# How does the Galitskii T-matrix lead to the energy of a dilute Fermi gas, and where is its Cooper pole?

**Question**

I want to start from the in-medium T-matrix of a two-component Fermi gas with scattering length $a$ and arrive at the energy through order $(k_Fa)^2$. I am stuck at three points.

1. Second-order perturbation theory blocks intermediate states with $(1-n_1)(1-n_2)$, while the T-matrix contains $1-n_1-n_2$. How can both give the same energy?
2. How is the nine-dimensional integral behind the coefficient $11-2\ln 2$ done by hand?
3. How can the same T-matrix have a Cooper pole for $a<0$ when the terms of the energy series are smooth through $a=0$?

And what are the numbers for a two-component $^6$Li gas at $k_Fa$ = 0.3?

**Answer**

The difference between the two blocking factors cancels in the energy by an antisymmetry (Problem 3). The integral reduces to one dimension (Problem 5). The Cooper pole appears in the summed T-matrix and in no finite order of its expansion in $a$ (Problem 7).

## Premises and conventions

The gas is uniform and at zero temperature. It holds $N/2$ fermions of mass $m$ in each of two states, $\uparrow$ and $\downarrow$, in a volume $V$ that goes to infinity at fixed total density $\rho=N/V$. Momenta are written as wave vectors, and

$$\varepsilon_p=\frac{\hbar^2p^2}{2m},\qquad n_p=\theta(k_F-p),\qquad \rho=\frac{k_F^3}{3\pi^2},\qquad E_F=\frac{\hbar^2k_F^2}{2m}.$$

A sum per unit volume is abbreviated as $\int_k=\frac1V\sum_{\mathbf k}=\int d^3k/(2\pi)^3$.

A pair with total wave vector $\mathbf P$ and relative wave vector $\mathbf k$ has an $\uparrow$ particle at $\mathbf p_1=\mathbf P/2+\mathbf k$ and a $\downarrow$ particle at $\mathbf p_2=\mathbf P/2-\mathbf k$. Their energies and occupations are $\varepsilon_{1,2}$ and $n_{1,2}$. The operator $b_{\mathbf{Pk}}=c_{\mathbf p_2\downarrow}c_{\mathbf p_1\uparrow}$ removes the pair. Unlike particles interact through a contact potential of strength $g$, with a cutoff $\Lambda$ on the relative wave vector:

$$H=\sum_{\mathbf p\sigma}\varepsilon_p\,c^\dagger_{\mathbf p\sigma}c_{\mathbf p\sigma}+\frac gV\sum_{\mathbf P}B^\dagger_{\mathbf P}B_{\mathbf P},\qquad B_{\mathbf P}=\sum_{k<\Lambda}b_{\mathbf{Pk}}.\tag{1}$$

Zero range means $\Lambda\to\infty$, with $g$ adjusted to keep $a$ fixed. The scattering amplitude in vacuum is $f=-mT_0/(4\pi\hbar^2)$, where $T_0$ is the vacuum T-matrix, and the sign of $a$ is fixed by $f\to-a$ at zero collision energy. In that limit $T_0$ therefore equals

$$g_0=\frac{4\pi\hbar^2a}{m}.$$

The letter $E$ denotes the energy of a pair, and $\mathcal E$ the energy of the whole gas.

## Problem 1. Two particles in vacuum

*Sum the repeated scattering of one pair, eliminate $g$ in favour of $a$, and find the bound state.*

**Solution.** The interaction has the same matrix element between any two pair states of equal $\mathbf P$ below the cutoff. The Lippmann–Schwinger equation is then algebraic, $T_0=g+g\Pi_0T_0$, and gives

$$\frac1{T_0}=\frac1g-\Pi_0,\qquad \Pi_0=\int_{k<\Lambda}\frac1{E-\varepsilon_1-\varepsilon_2+i0}.\tag{2}$$

The pair energy separates as $\varepsilon_1+\varepsilon_2=\hbar^2P^2/4m+\hbar^2k^2/m$. Define $q$ by $E=\hbar^2P^2/4m+\hbar^2q^2/m$, with $\operatorname{Im}q>0$ and positive real values reached from above. The denominator becomes $\hbar^2(q^2-k^2)/m$. Requiring $T_0=g_0$ at $q=0$ fixes the coupling:

$$\frac1g=\frac1{g_0}-\int_{k<\Lambda}\frac m{\hbar^2k^2}=\frac1{g_0}-\frac{m\Lambda}{2\pi^2\hbar^2}.\tag{3}$$

When this is put into (2), the two integrals combine into one that converges for $\Lambda\to\infty$:

$$\frac m{\hbar^2}\int_k\left[\frac1{q^2-k^2}+\frac1{k^2}\right]=\frac m{2\pi^2\hbar^2}\int_0^\infty\frac{q^2\,dk}{q^2-k^2}=-\frac{imq}{4\pi\hbar^2}.$$

For the last step take $q=i\kappa$ with $\kappa>0$, where the radial integral is $\pi\kappa/2$, and continue analytically in $q$. The result is

$$\frac1{T_0}=\frac m{4\pi\hbar^2}\left(\frac1a+iq\right).\tag{4}$$

The pole at $q=i/a$ lies in the half-plane $\operatorname{Im}q>0$ when $a>0$. It is a dimer with binding energy $\hbar^2/(ma^2)$. For $a<0$ there is no pole in that half-plane, and hence no bound state in vacuum.

## Problem 2. The same pair inside the Fermi sea

*Find the T-matrix in the ladder approximation, defined as follows: in the equation of motion of $b_{\mathbf{Pk}}$, the commutator of two pair operators is replaced by its mean value in the ideal Fermi sea.*

**Solution.** For a single pair state the fermion anticommutation rules give $bb^\dagger=(1-\hat n_1)(1-\hat n_2)$ and $b^\dagger b=\hat n_1\hat n_2$, where the hats mark number operators. Their difference is

$$[b,b^\dagger]=1-\hat n_1-\hat n_2.$$

For two different pair states the commutator has zero mean in the Fermi sea.

Add to $H$ a weak source $\phi B_{\mathbf P}^\dagger+\text{h.c.}$ with $\phi\propto e^{-iEt/\hbar}$. It is switched on slowly from the remote past, which replaces $E$ by $E+i0$ and makes the response retarded. Heisenberg's equation $i\hbar\dot b=[b,H]$ gives, for the amplitude $\psi_{\mathbf k}=\langle b_{\mathbf{Pk}}\rangle$,

$$(E-\varepsilon_1-\varepsilon_2+i0)\,\psi_{\mathbf k}=(1-n_1-n_2)\,\Phi,\qquad \Phi=\phi+g\int_{k<\Lambda}\psi_{\mathbf k}.\tag{5}$$

The field $\Phi$ acting on the pair is the source plus the field of all scattered pairs. Solving for $\psi_{\mathbf k}$ and summing over $\mathbf k$ gives $\Phi=\phi+g\Pi\Phi$, where $\Pi$ is the integral $\Pi_0$ of (2) with the numerator $1-n_1-n_2$.

The T-matrix is the sum of the repeated scatterings, $T=g+g\Pi g+\dots=g\Phi/\phi$, so $1/T=1/g-\Pi$. Eliminating $g$ with (3) and letting $\Lambda\to\infty$ gives the **Galitskii T-matrix** in its retarded form:

$$\boxed{\frac1{T(P,E)}=\frac m{4\pi\hbar^2a}-\int_k\left[\frac{1-n_1-n_2}{E-\varepsilon_1-\varepsilon_2+i0}+\frac m{\hbar^2k^2}\right]}\tag{6}$$

The numerator is $+1$ when both states are empty, $-1$ when both are filled, and zero when one is filled. Pairs of particles and pairs of holes thus enter with opposite signs.

The part of (6) without occupation numbers was evaluated in Problem 1, so an equivalent form is

$$\frac1T=\frac m{4\pi\hbar^2}\left(\frac1a+iq\right)+\int_k\frac{n_1+n_2}{E-\varepsilon_1-\varepsilon_2+i0}.\tag{7}$$

The medium term extends over a bounded region of $\mathbf k$ and needs no cutoff.

## Problem 3. The energy in terms of T

*For the state that perturbation theory connects with the ideal Fermi sea, show that the interaction energy through order $a^2$ is the sum of $\operatorname{Re}T$ over all occupied pairs. Expand in $a$ at fixed $\Lambda>2k_F$, and then let $\Lambda\to\infty$ in each coefficient.*

**Solution.** From here on, 1 and 2 label an occupied pair, and 3 and 4 label the intermediate pair $\mathbf p_{3,4}=\mathbf P/2\pm\mathbf k$ with the same $\mathbf P$. Write $D=\varepsilon_1+\varepsilon_2-\varepsilon_3-\varepsilon_4$.

Momentum conservation forbids the interaction to create a single particle and hole, so the excited states that it reaches from the sea have two particles and two holes. Rayleigh–Schrödinger perturbation theory gives the energy shift

$$\frac{\delta\mathcal E}V=\int_{p_1}\int_{p_2}n_1n_2\left[g+g^2\int_{k<\Lambda}\frac{(1-n_3)(1-n_4)}D\right]+O(g^3).\tag{8}$$

By (3), $g=g_0+g_0^2\int_{k<\Lambda}m/(\hbar^2k^2)+O(a^3)$. The first-order term of (8) therefore supplies a piece of order $a^2$ that cancels the growth of the second-order term with $\Lambda$:

$$\frac{\delta\mathcal E}V=\int_{p_1}\int_{p_2}n_1n_2\left\{g_0+g_0^2\int_k\left[\frac{(1-n_3)(1-n_4)}D+\frac m{\hbar^2k^2}\right]\right\}.\tag{9}$$

Now split the blocking factor:

$$(1-n_3)(1-n_4)=(1-n_3-n_4)+n_3n_4.$$

In the separate terms $D$ takes both signs. Read $1/D$ in each as the principal value (pv), the limit of $D/(D^2+\eta^2)$ for $\eta\to0$.

The last term contributes the integral of $n_1n_2n_3n_4/D$ over $\mathbf P$ and over the relative wave vectors of both pairs. Exchanging the pairs $(1,2)$ and $(3,4)$ leaves the measure and the numerator unchanged and reverses the sign of $D$. That integral is therefore zero.

What remains in the braces is the real part of (6), expanded through $g_0^2$ and taken on shell, at $E=\varepsilon_1+\varepsilon_2$:

$$\frac{\delta\mathcal E}V=\int_{p_1}\int_{p_2}n_1n_2\operatorname{Re}T(P,\varepsilon_1+\varepsilon_2)+O(a^3).\tag{10}$$

This settles your first point. The two blocking factors differ for an individual pair, and the difference sums to zero over the Fermi sea at this order.

## Problem 4. The on-shell T-matrix to second order

*Reduce the medium correction to a dimensionless integral, and evaluate the first-order energy.*

**Solution.** On shell, $q=|\mathbf p_1-\mathbf p_2|/2$ is real. Write (7) as $1/T=1/g_0+X$, where $X$ does not depend on $a$. Then $\operatorname{Re}T=g_0-g_0^2\operatorname{Re}X+O(a^3)$, and the imaginary term $iq$ drops out at this order.

The substitution $\mathbf k\to-\mathbf k$ shows that the two occupation numbers in (7) contribute equally, so $\operatorname{Re}X=2\,\mathrm{pv}\!\int_{p_3}n_3/D$. With $\mathbf p_4=\mathbf p_1+\mathbf p_2-\mathbf p_3$ the denominator factorises:

$$D=-\frac{\hbar^2}m(\mathbf p_1-\mathbf p_3)\cdot(\mathbf p_2-\mathbf p_3).$$

Measure the wave vectors $\mathbf p_i$ in units of $k_F$ and define

$$R(\mathbf p_1,\mathbf p_2)=\frac1\pi\,\mathrm{pv}\!\int_{p_3<1}\frac{d^3p_3}{(\mathbf p_1-\mathbf p_3)\cdot(\mathbf p_2-\mathbf p_3)}.\tag{11}$$

Then $\operatorname{Re}X=-mk_FR/(4\pi^2\hbar^2)$, and

$$\operatorname{Re}T=g_0\left[1+\frac{k_Fa}\pi R\right]+O(a^3).\tag{12}$$

For two particles at rest, the integral in (11) is $4\pi$ and $R=4$.

Each component has density $\rho/2$, so the first term of (12) gives $\delta\mathcal E/V=g_0\rho^2/4$. Per particle this is $g_0\rho/4=(2/3\pi)E_Fk_Fa$. Including the second term,

$$\frac{\delta\mathcal E}N=\frac2{3\pi}E_F\,k_Fa\left[1+\frac{k_Fa}\pi\langle R\rangle\right]+O(a^3),\tag{13}$$

where $\langle R\rangle$ is the mean of $R$ over $\mathbf p_1$ and $\mathbf p_2$, each uniform in the unit ball.

## Problem 5. The nine-dimensional integral

*Evaluate $\langle R\rangle$ in closed form.*

**Solution.** The unit ball has volume $4\pi/3$, so $\langle R\rangle=9J/(16\pi^3)$ with

$$J=\mathrm{pv}\!\int\frac{d^3p_1\,d^3p_2\,d^3p_3}{(\mathbf p_1-\mathbf p_3)\cdot(\mathbf p_2-\mathbf p_3)},$$

all three vectors lying in the unit ball.

**Step 1: integrate over $\mathbf p_2$.** Put $\mathbf u=\mathbf p_1-\mathbf p_3$ and take the polar axis along $\mathbf u$. Let $x$ and $z$ be the heights of $\mathbf p_3$ and $\mathbf p_2$ along that axis. The denominator is $u(z-x)$, and the slice of the ball at height $z$ has area $\pi(1-z^2)$. The integral over $\mathbf p_2$ is therefore $-\pi L(x)/u$, with

$$L(x)=\mathrm{pv}\!\int_{-1}^1\frac{1-z^2}{x-z}\,dz=2x+(1-x^2)\ln\frac{1+x}{1-x}.\tag{14}$$

The closed form follows from writing $1-z^2=(x-z)(x+z)+(1-x^2)$.

**Step 2: integrate over $\mathbf u$ in place of $\mathbf p_1$.** By rotational symmetry the direction of $\mathbf u$ gives a factor $4\pi$. Let $\mathbf p_3$ lie at distance $r$ from the axis. The chord of the ball through $\mathbf p_3$, parallel to the axis, ends at the heights $\pm w$, where $w=\sqrt{1-r^2}$. The point $\mathbf p_1=\mathbf p_3+\mathbf u$ stays inside the ball for $0<u<w-x$, so the radial integral is

$$\int_0^{w-x}\frac{u^2\,du}u=\frac{(w-x)^2}2.$$

The volume element of $\mathbf p_3$ is $2\pi w\,dw\,dx$, with $|x|<w<1$. Collecting the factors gives

$$J=-4\pi^3\int_{-1}^1dx\,L(x)\int_{|x|}^1dw\,w\,(w-x)^2.$$

**Step 3: use parity.** The function $L$ is odd, so the terms of $w(w-x)^2$ that are even in $x$ integrate to zero. The odd term is $-2xw^2$, and its integral over $w$ is $-\tfrac23x(1-|x|^3)$. Folding the range of $x$ onto the positive half gives

$$\langle R\rangle=3Q,\qquad Q=\int_0^1x\,(1-x^3)\,L(x)\,dx.\tag{15}$$

**Step 4: do the last integral.** Define the moments $M_j=\int_0^1x^j\ln\frac{1+x}{1-x}\,dx$. The logarithm equals $2\sum_{l\ge0}x^{2l+1}/(2l+1)$, a series of positive terms that can be integrated term by term. Partial fractions then give

$$M_j=\frac2{j+1}\sum_{l=0}^\infty\left[\frac1{2l+1}-\frac1{2l+j+2}\right].$$

For odd $j$ the sum telescopes. For even $j$ it is the alternating series for $\ln2$ with its first $j/2$ negative terms missing. Hence

$$M_1=1,\quad M_3=\frac23,\quad M_4=\frac25\ln2+\frac3{10},\quad M_6=\frac27\ln2+\frac{11}{42}.$$

The term $2x$ of $L$ contributes $1/3$ to $Q$. The logarithm is multiplied by $x(1-x^3)(1-x^2)=x-x^3-x^4+x^6$. Therefore

$$Q=\frac13+M_1-M_3-M_4+M_6=\frac{22}{35}-\frac4{35}\ln2,$$

and the answer to your second point is

$$\langle R\rangle=\frac6{35}\,(11-2\ln2).\tag{16}$$

Its value is 1.648. Since it is positive, Pauli blocking raises the energy at second order for either sign of $a$.

## Problem 6. Energy, chemical potential and pressure

*Assemble the equation of state through second order.*

**Solution.** The mean of $p^2$ over the Fermi sphere is $\tfrac35k_F^2$, so the ideal gas has energy $\tfrac35E_F$ per particle. Adding (13), with (16) inserted, gives

$$\boxed{\frac{\mathcal E}N=\frac35E_F\left[1+\frac{10}{9\pi}k_Fa+\frac{4(11-2\ln2)}{21\pi^2}(k_Fa)^2\right]}\tag{17}$$

The two coefficients are 0.3537 and 0.1855. The premises were zero temperature, equal populations, zero range, the state connected with the ideal Fermi sea, and an expansion in $k_F|a|\ll1$ cut off after the second order.

At fixed $a$, the three terms of (17) scale as $\rho^{2/3}$, $\rho$ and $\rho^{4/3}$. The chemical potential $\mu=\partial(\mathcal E/V)/\partial\rho$ multiplies them by $5/3$, $2$ and $7/3$. The pressure $p_{\rm gas}=\rho^2\,\partial(\mathcal E/N)/\partial\rho$ multiplies them by $2\rho/3$, $\rho$ and $4\rho/3$. Thus

$$\begin{aligned}\mu&=E_F\left[1+\frac4{3\pi}k_Fa+\frac{4(11-2\ln2)}{15\pi^2}(k_Fa)^2\right],\\ p_{\rm gas}&=\frac25\rho E_F\left[1+\frac5{3\pi}k_Fa+\frac{8(11-2\ln2)}{21\pi^2}(k_Fa)^2\right].\end{aligned}\tag{18}$$

## Problem 7. Poles at zero total momentum

*Evaluate the ladder T-matrix at $P=0$ without expanding in $a$. Locate the Cooper pole for small negative $a$, and show that there is no such pole for $0<k_Fa<\pi/4$.*

**Solution.** At $P=0$ both members of the pair have the occupation $n_k$. Put $q=k_F\zeta$ with $\operatorname{Im}\zeta>0$, so that $E=2E_F\zeta^2$. Equation (7) becomes

$$\frac{4\pi\hbar^2}{mk_FT}=\frac1{k_Fa}+i\zeta+\frac4\pi\int_0^1\frac{x^2\,dx}{\zeta^2-x^2}.$$

The integral equals $-1+\frac\zeta2\ln\frac{\zeta+1}{\zeta-1}$, with the principal branch of the logarithm. Its argument lies in the lower half-plane, so the term $i\zeta=(2\zeta/\pi)\ln i$ can be absorbed without crossing the branch cut:

$$\frac{4\pi\hbar^2}{mk_FT}=\frac1{k_Fa}-\frac4\pi+\frac{2\zeta}\pi\ln\frac{i(\zeta+1)}{\zeta-1}.\tag{19}$$

For $\zeta\to0$ this reproduces the value $R=4$ of Problem 4. A pole of $T$ is a zero of (19), which requires

$$\ln\frac{i(\zeta+1)}{\zeta-1}=\frac\lambda\zeta,\qquad \lambda=2-\frac\pi{2k_Fa}.\tag{20}$$

**Negative $a$.** As $a\to0^-$, $\lambda$ tends to $+\infty$. Exponentiating (20) gives

$$\zeta=1+i(\zeta+1)\,e^{-\lambda/\zeta}.\tag{21}$$

For large $\lambda$ the right side maps the disc $|\zeta-1|\le e^{1-\lambda}$ into itself and has a derivative of order $\lambda e^{-\lambda}$ there. By the contraction mapping theorem the disc contains one root, which iteration from $\zeta=1$ finds:

$$\zeta=1+2ie^{-\lambda}\left[1+O(\lambda e^{-\lambda})\right].$$

This root has $\operatorname{Im}\zeta>0$, and $\operatorname{Im}(\lambda/\zeta)$ tends to zero, so it solves (20) on the principal branch. To leading order, $E=2E_F\zeta^2$ gives the **Cooper pole** of the ladder approximation:

$$\boxed{E=2E_F+i\Delta,\qquad \Delta=\frac8{e^2}\,E_F\exp\left(-\frac\pi{2k_F|a|}\right)}\tag{22}$$

Here $e$ is the base of the natural logarithm. At a pole, (5) has a nonzero solution without a source. Its time dependence $e^{-iEt/\hbar}$ contains the factor $e^{\Delta t/\hbar}$, so the pair amplitude grows. Within the ladder approximation the Fermi sea is thus unstable for arbitrarily small negative $a$, although Problem 1 found no bound state in vacuum.

This settles your third point. Each term of the expansion $T=g_0\sum_j(-g_0X)^j$ is analytic for $\operatorname{Im}E>0$, so no finite order contains the pole. Moreover $\Delta$ vanishes faster than any power of $a$ as $a\to0^-$, so all its Taylor coefficients at that point are zero.

How does $\Delta$ compare with the terms of the energy series as $a\to0^-$? The plot shows $\Delta$ from (22) and the magnitudes of the first- and second-order terms of $\mathcal E/N$ from (17), in units of $E_F$ on logarithmic axes, with the value $k_F|a|$ = 0.3 of Problem 8 marked. The two terms are straight lines of slope 1 and 2, while the curve of $\Delta$ steepens without limit as $k_F|a|$ decreases and so eventually falls below any power of $k_F|a|$.

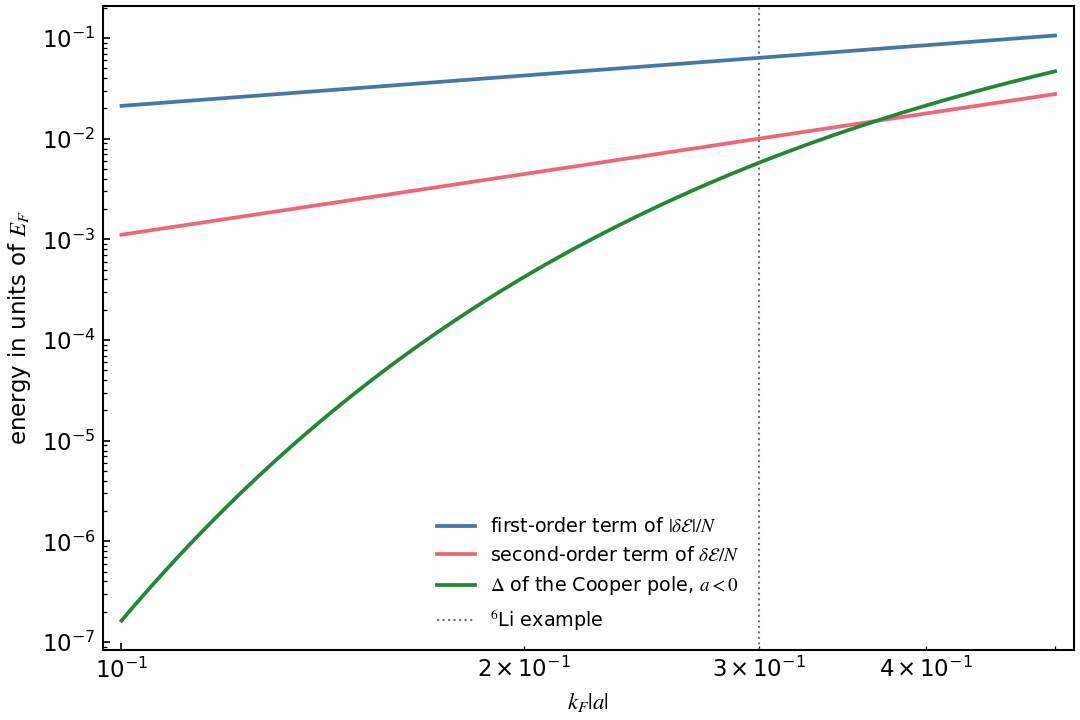

**Positive $a$.** For $0<k_Fa<\pi/4$, $\lambda$ is negative. The real part of the left side of (20) is $\ln|(\zeta+1)/(\zeta-1)|$, which has the sign of $\operatorname{Re}\zeta$. The real part of the right side is $\lambda\operatorname{Re}\zeta/|\zeta|^2$, which has the opposite sign. Any root must therefore have $\operatorname{Re}\zeta=0$, and no growing mode exists at $P=0$.

On the imaginary axis put $\zeta=iy$, so that $E=-2E_Fy^2$. A zero of (19) then satisfies

$$\frac1{k_Fa}-\frac4\pi-y+\frac{4y}\pi\arctan\frac1y=0.\tag{23}$$

The left side is positive at $y=0$ and tends to $-\infty$ for large $y$, so a root exists. For $k_Fa\to0^+$ it approaches $1/(k_Fa)$, and $E$ approaches $-\hbar^2/(ma^2)$. This pole is the dimer of Problem 1, shifted by the medium. Its energy diverges as $a\to0^+$, so the state connected with the ideal gas, to which (17) refers, is the one without dimers.

## Problem 8. Two-component lithium-6

*Treat a $^6$Li gas with equal populations in two internal states by the zero-range model (1). Take $m$ = 6.015 amu, a total density $\rho$ = 10¹³ cm⁻³ and $k_Fa$ = 0.3. (a) Find the energy per particle, the chemical potential and the pressure. (b) Locate the pole of $T$ at $P=0$. (c) Reverse the sign of $a$ at the same density and locate the Cooper pole.*

**Solution.** The density fixes $k_F=(3\pi^2\rho)^{1/3}$ = 6.67 × 10⁶ m⁻¹. With Boltzmann's constant $k_B$, the Fermi energy corresponds to $E_F/k_B$ = 1.79 × 10⁻⁶ K. The scattering length is $a$ = 45.0 nm.

**(a)** In the bracket of (17), the first-order term is 0.106 and the second-order term is 0.0167. The second is 0.157 times the first, and by (13) this ratio is the mean relative increase of the scattering strength caused by the medium, $k_Fa\langle R\rangle/\pi$. The energy per particle of the model is

**$\mathcal E/N$ = 1.123 × $\tfrac35E_F$ = 0.6737 $E_F$.**

Equations (17) and (18) give, order by order:

| Quantity | Ideal gas | Through first order | Through second order |
|---|---|---|---|
| $\mathcal E/(Nk_B)$ in K | 1.07 × 10⁻⁶ | 1.19 × 10⁻⁶ | 1.21 × 10⁻⁶ |
| $\mu/k_B$ in K | 1.79 × 10⁻⁶ | 2.02 × 10⁻⁶ | 2.06 × 10⁻⁶ |
| $p_{\rm gas}$ in Pa | 9.89 × 10⁻¹¹ | 1.15 × 10⁻¹⁰ | 1.18 × 10⁻¹⁰ |

**(b)** The given $k_Fa$ lies between $0$ and $\pi/4$, so there is no Cooper pole. The root of (23) is $y$ = 3.296, which puts the dimer pole at $E$ = −21.7 $E_F$. In vacuum it lies at $-2E_F/(k_Fa)^2$ = −22.2 $E_F$, so in the ladder approximation the medium raises it by 0.49 $E_F$. The values in (a) belong to the gas of unbound atoms, with this dimer state unoccupied.

**(c)** At $k_Fa$ = -0.3 the first-order term of (17) changes sign and the second-order term does not. The unpaired state then has $\mathcal E/N$ = 0.5464 $E_F$.

Equation (20) gives $\lambda$ = 7.236, and (22) gives $\Delta$ = 0.005762 $E_F$. Four iterations of (21) from $\zeta=1$ give $\operatorname{Im}E$ = 0.005760 $E_F$ and $\operatorname{Re}E-2E_F$ = −6.8 × 10⁻⁵ $E_F$, so (22) reproduces the imaginary part to better than one part in a thousand.

In the ladder approximation, the model gas at this negative scattering length therefore has $\Delta/k_B$ = 1.03 × 10⁻⁸ K, and its pair amplitude at $P=0$ grows by a factor $e$ in the time $\hbar/\Delta$ = 7.40 × 10⁻⁴ s.